# Universal recovery in the reaction-diffusion model

Stress a pFET for a time $t_s$, remove the stress, and let $N_\mathrm{it}(t_r)$ be the density of interface traps left after a recovery time $t_r$. In the diffusion-limited reaction-diffusion model the remaining fraction

$$R=\frac{N_\mathrm{it}(t_r)}{N_\mathrm{it}(0)}$$

depends on the single variable $\xi=t_r/t_s$. The diffusivity, the temperature and the stress bias cancel. This page derives the function $R(\xi)$, compares it with the compact form $1/(1+\sqrt{\xi})$, and evaluates it for a model SiON pFET.

## Premises and conventions

The interface lies at $x=0$, and hydrogen moves into $x>0$. Time $t$ runs from the start of stress, so recovery begins at $t=t_s$ and $t=t_s+t_r$ afterwards. Areal densities are counted per unit area, and the hydrogen concentration $H(x,t)$ per unit volume.

1. **Reaction.** Stress breaks passivated bonds, of initial density $N_0$, at the rate constant $k_F$. Free hydrogen at the interface repairs them with the rate constant $k_R$:
$$\frac{dN_\mathrm{it}}{dt}=k_F(N_0-N_\mathrm{it})-k_R N_\mathrm{it}H(0,t).$$
2. **Diffusion.** The released species is a neutral atom. It diffuses in one half-infinite medium with a constant diffusivity $D$, the same in stress and recovery:
$$\frac{\partial H}{\partial t}=D\,\frac{\partial^2 H}{\partial x^2}.$$
3. **Conservation.** At $t=0$ there are no traps and no free hydrogen. Each broken bond releases one atom, and each returning atom repairs one bond, so at all later times
$$N_\mathrm{it}(t)=\int_0^\infty H(x,t)\,dx.$$
4. **Diffusion limit.** $N_\mathrm{it}\ll N_0$, and both rate constants are taken to infinity at a fixed ratio $k_F/k_R$ during stress.
5. **Recovery.** At $t=t_s$ the forward reaction is switched off, $k_F=0$, while $k_R$ stays large.

## Step 1: what the reaction does to the surface concentration

Write $h(t)=H(0,t)$. During stress, divide the reaction equation by $k_R$ and use $N_\mathrm{it}\ll N_0$:

$$N_\mathrm{it}h=\frac{k_FN_0}{k_R}-\frac{1}{k_R}\frac{dN_\mathrm{it}}{dt}.$$

In the diffusion limit the last term vanishes at any fixed $t>0$. This leaves

$$N_\mathrm{it}(t)\,h(t)=K,\qquad K=\frac{k_FN_0}{k_R}\qquad(0<t<t_s).$$

During recovery the first term on the right is absent, and the same limit gives $N_\mathrm{it}h=0$. Traps are still present, so

$$h(t)=0\qquad(t>t_s).$$

The interface thus becomes a perfect absorber. Hydrogen that reaches it is consumed, and the trap density equals the hydrogen that has not yet returned.

## Step 2: hydrogen content for a given surface history

The diffusion equation is linear, so the content of the medium can be built from short pulses of surface concentration.

Begin with a medium that is empty at $t=0$ and has its surface held at unit concentration afterwards. Its profile is $\operatorname{erfc}\!\big(x/(2\sqrt{Dt})\big)$, which satisfies the diffusion equation, equals 1 at $x=0$ and vanishes at $t\to0$ for $x>0$. With $\int_0^\infty\operatorname{erfc}(z)\,dz=1/\sqrt{\pi}$, its content per unit area is

$$S(t)=2\sqrt{\frac{Dt}{\pi}}.$$

A pulse of height $h(t')$ between $t'$ and $t'+dt'$ is a step up followed by an equal step down. At a later time $t$ it contributes

$$h(t')\,[S(t-t')-S(t-t'-dt')]=h(t')\sqrt{\frac{D}{\pi(t-t')}}\;dt'.$$

Summing the pulses and using conservation gives

$$N_\mathrm{it}(t)=\sqrt{\frac{D}{\pi}}\int_0^t\frac{h(t')}{\sqrt{t-t'}}\,dt'.$$

This holds in both phases. In recovery $h=0$, so the upper limit becomes $t_s$, while the square root continues to contain the full elapsed time.

## Step 3: the stress phase fixes the shape of $h$

The stress problem has a scaling symmetry. Replace

$$t\to\lambda t,\quad x\to\sqrt{\lambda}\,x,\quad N_\mathrm{it}\to\lambda^{1/4}N_\mathrm{it},\quad H\to\lambda^{-1/4}H.$$

The diffusion equation keeps its form. The product $N_\mathrm{it}h$ is unchanged, and both sides of the conservation law gain the factor $\lambda^{1/4}$. The initially empty state is also preserved. Taking the solution of this initial-value problem to be unique, it must map onto itself, which requires

$$N_\mathrm{it}(t)=a\,t^{1/4},\qquad h(t)=\frac{K}{a}\,t^{-1/4}.$$

The amplitude follows from Step 2. With $t'=tu$,

$$a\,t^{1/4}=\sqrt{\frac{D}{\pi}}\,\frac{K}{a}\,t^{1/4}\int_0^1u^{-1/4}(1-u)^{-1/2}\,du.$$

The integral is the beta function $B=\mathrm{B}(3/4,1/2)$, with the value 2.396. Hence

$$a^2=K\,B\,\sqrt{\frac{D}{\pi}}.$$

Bias and temperature can change $K$ and $D$, and through them the amplitude $a$. They do not change the exponent of $h(t)$.

## Step 4: the recovery phase

Insert the stress history into the content formula at $t=t_s+t_r$:

$$N_\mathrm{it}(t_r)=\sqrt{\frac{D}{\pi}}\,\frac{K}{a}\int_0^{t_s}\frac{t'^{-1/4}}{\sqrt{t_s+t_r-t'}}\,dt'.$$

Set $t'=t_su$. A factor $t_s^{1/4}$ comes out of the integral, and the rest contains times through $\xi$ alone. Dividing by the same expression at $t_r=0$ cancels $D$, $K$, $a$ and $t_s^{1/4}$:

$$R(\xi)=\frac{1}{B}\int_0^1\frac{u^{-1/4}}{\sqrt{1+\xi-u}}\,du.$$

This is the universal recovery law. The integrand decreases with $\xi$ at every $u$, so $R$ falls monotonically and each remaining fraction is reached once.

For evaluation, substitute $u=(1+\xi)\cos^2\varphi$. Then

- $du=-2(1+\xi)\cos\varphi\sin\varphi\,d\varphi$;
- $\sqrt{1+\xi-u}=\sqrt{1+\xi}\,\sin\varphi$;
- $u=0$ corresponds to $\varphi=\pi/2$, and $u=1$ to $\tan\varphi=\sqrt{\xi}$.

The sine cancels, leaving

$$R(\xi)=\frac{2(1+\xi)^{1/4}}{B}\int_{\arctan\sqrt{\xi}}^{\pi/2}\sqrt{\cos\varphi}\,d\varphi.$$

At $\xi=0$ this must equal 1, so the integral over the full range from 0 to $\pi/2$ is $B/2$. Subtracting the missing part gives

$$\boxed{R(\xi)=(1+\xi)^{1/4}\left[1-\frac{2}{B}\int_0^{\arctan\sqrt{\xi}}\sqrt{\cos\varphi}\,d\varphi\right]}$$

**What universality requires.** The cancellation used one value of $D$. If $D$ changes from $D_s$ in stress to $D_r$ in recovery, measure time by $\tau=\int D\,dt$. The diffusion equation then has unit diffusivity, and the derivation is otherwise unchanged. The variable $\xi$ becomes $D_rt_r/(D_st_s)$. Independence of temperature therefore means that stress and recovery share the same temperature, whatever it is.

## Step 5: early and late recovery

For $\xi\ll1$ the upper limit of the last integral is $\sqrt{\xi}$ to leading order, and the cosine is 1. The prefactor differs from 1 at order $\xi$, so

$$R\simeq1-\frac{2}{B}\sqrt{\xi},$$

with the coefficient $2/B$ equal to 0.835.

For $\xi\gg1$ return to the integral over $u$. Its square root tends to $\sqrt{\xi}$, and $\int_0^1u^{-1/4}du=4/3$. Thus

$$R\simeq\frac{4}{3B}\,\xi^{-1/2},$$

with the coefficient $4/(3B)$ equal to 0.556.

The compact form

$$R_c(\xi)=\frac{1}{1+\sqrt{\xi}}$$

has the same two powers, but both of its coefficients are 1. It is an interpolation and does not solve the model equations.

## Step 6: the same argument for molecular hydrogen

Suppose now that the diffusing species is H$_2$, with atoms and molecules in equilibrium at the interface, $H_2(0,t)=\kappa\,h(t)^2$, and that the free atoms hold a vanishing share of the hydrogen. Each molecule accounts for two traps:

$$N_\mathrm{it}=2\int_0^\infty H_2\,dx.$$

The reaction still gives $h=K/N_\mathrm{it}$ in stress, so $H_2(0,t)=\kappa K^2/N_\mathrm{it}^2$. If $N_\mathrm{it}\propto t^n$, the surface concentration varies as $t^{-2n}$, and the content formula gives a growth as $t^{1/2-2n}$. Equating the exponents yields $n=1/6$, and the surface concentration follows $t^{-1/3}$.

In recovery $h=0$, which also makes $H_2(0,t)=0$. Step 4 then applies with $u^{-1/3}$ in place of $u^{-1/4}$. The same substitution gives

$$R_2(\xi)=(1+\xi)^{1/6}\left[1-\frac{2}{B_2}\int_0^{\arctan\sqrt{\xi}}(\cos\varphi)^{1/3}d\varphi\right],$$

where $B_2=\mathrm{B}(2/3,1/2)$ has the value 2.587. The diffusing species changes the function, but the variable remains $t_r/t_s$.

## The three functions compared

| $\xi=t_r/t_s$ | $R$, atomic H | $R_2$, molecular H$_2$ | compact $R_c$ |
|---|---|---|---|
| 0.01 | 0.919 | 0.925 | 0.909 |
| 0.1 | 0.764 | 0.777 | 0.760 |
| 1 | 0.450 | 0.465 | 0.500 |
| 10 | 0.171 | 0.178 | 0.240 |
| 100 | 0.0555 | 0.0578 | 0.0909 |

At the tabulated points the compact form differs from the atomic result by less than 0.08 in absolute value.

The times at which given fractions remain are found by solving $R(\xi)=9/10$, $1/2$ and $1/10$. For the compact form, $\sqrt{\xi}=1/R_c-1$ gives $1/9$, 1 and 9.

| | atomic H | molecular H$_2$ | compact |
|---|---|---|---|
| $\xi$ at 9/10 remaining | 0.0156 | 0.0179 | 0.0123 |
| $\xi$ at 1/2 remaining | 0.724 | 0.798 | 1 |
| $\xi$ at 1/10 remaining | 30.4 | 33.0 | 81.0 |
| decades from 9/10 to 1/10 | 3.29 | 3.27 | 3.82 |

Both model solutions reach half recovery before $t_r=t_s$. Both also cover the range from 9/10 to 1/10 in fewer decades than the compact form. Use the compact form for a quick estimate, and the boxed function when the half-recovery time or the width of the transition matters.

The two model solutions run close together, while the compact form starts below them, crosses both before $t_r=t_s$ and then stays above them in a longer tail. The curves show the remaining fraction against $\xi$ on a logarithmic axis; no other parameter enters.

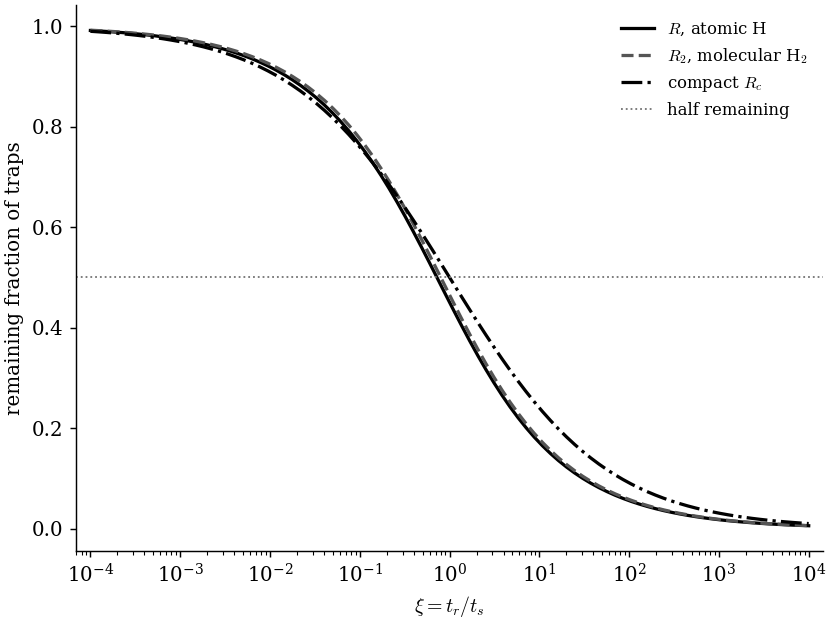

## Illustration: a SiON pFET read from 1 µs

Consider a model SiON pFET that obeys the premises with atomic hydrogen. It is stressed for 1000 s, and the first reading comes 1 µs after the stress ends. The first value of the variable is therefore $\xi=t_r/t_s=$ 1.00 × 10⁻⁹.

**Is the surface already an absorber at the first reading?** At finite rate constants, the reaction equation with $k_F=0$ gives $h=-(dN_\mathrm{it}/dt_r)/(k_RN_\mathrm{it})$. At the end of stress, $h(t_s)=k_FN_0/(k_RN_\mathrm{it}(0))$, with $k_F$ the stress value. The early law of Step 5 gives

$$\frac{dN_\mathrm{it}}{dt_r}\simeq-\frac{N_\mathrm{it}(0)}{B\sqrt{t_st_r}}.$$

Setting $N_\mathrm{it}(t_r)\simeq N_\mathrm{it}(0)$ in the denominator, the ratio of the two concentrations is

$$\frac{h(t_s+t_r)}{h(t_s)}\simeq\frac{N_\mathrm{it}(0)/N_0}{B\,k_F\sqrt{t_st_r}}.$$

For an assumed trap fraction $N_\mathrm{it}(0)/N_0$ of 0.01 and an assumed $k_F$ of 10 s$^{-1}$, this ratio is 0.0132 at 1 µs. The surface concentration implied by the diffusion-limited loss is thus below one fiftieth of its value under stress, consistent with setting it to zero. The ratio falls as $t_r^{-1/2}$ during early recovery.

**How much has recovered?** The boxed formula gives a recovered fraction $1-R$ of 2.64 × 10⁻⁵ at 1 µs and 0.0261 at 1 s. Assume that the interface traps shift the threshold voltage by 30 mV at the end of stress, in proportion to $N_\mathrm{it}$. The first reading then misses 7.92 × 10⁻⁴ mV of this shift, whereas a first reading at 1 s would miss 0.784 mV.

**When do the main changes occur?** Multiplying the atomic values of $\xi$ by $t_s$ gives:

| remaining fraction | recovery time (s) |
|---|---|
| 9/10 | 15.6 |
| 1/2 | 724 |
| 1/10 | 3.04 × 10⁴ |

From the first reading to the 9/10 point, the record covers 7.19 decades of time, and less than one tenth of the traps recover in that interval. The next 3.29 decades carry the remaining fraction from 9/10 to 1/10. Changing $D$, the common temperature or the stress bias leaves these recovery times unchanged as long as the premises hold; doubling $t_s$ doubles each of them.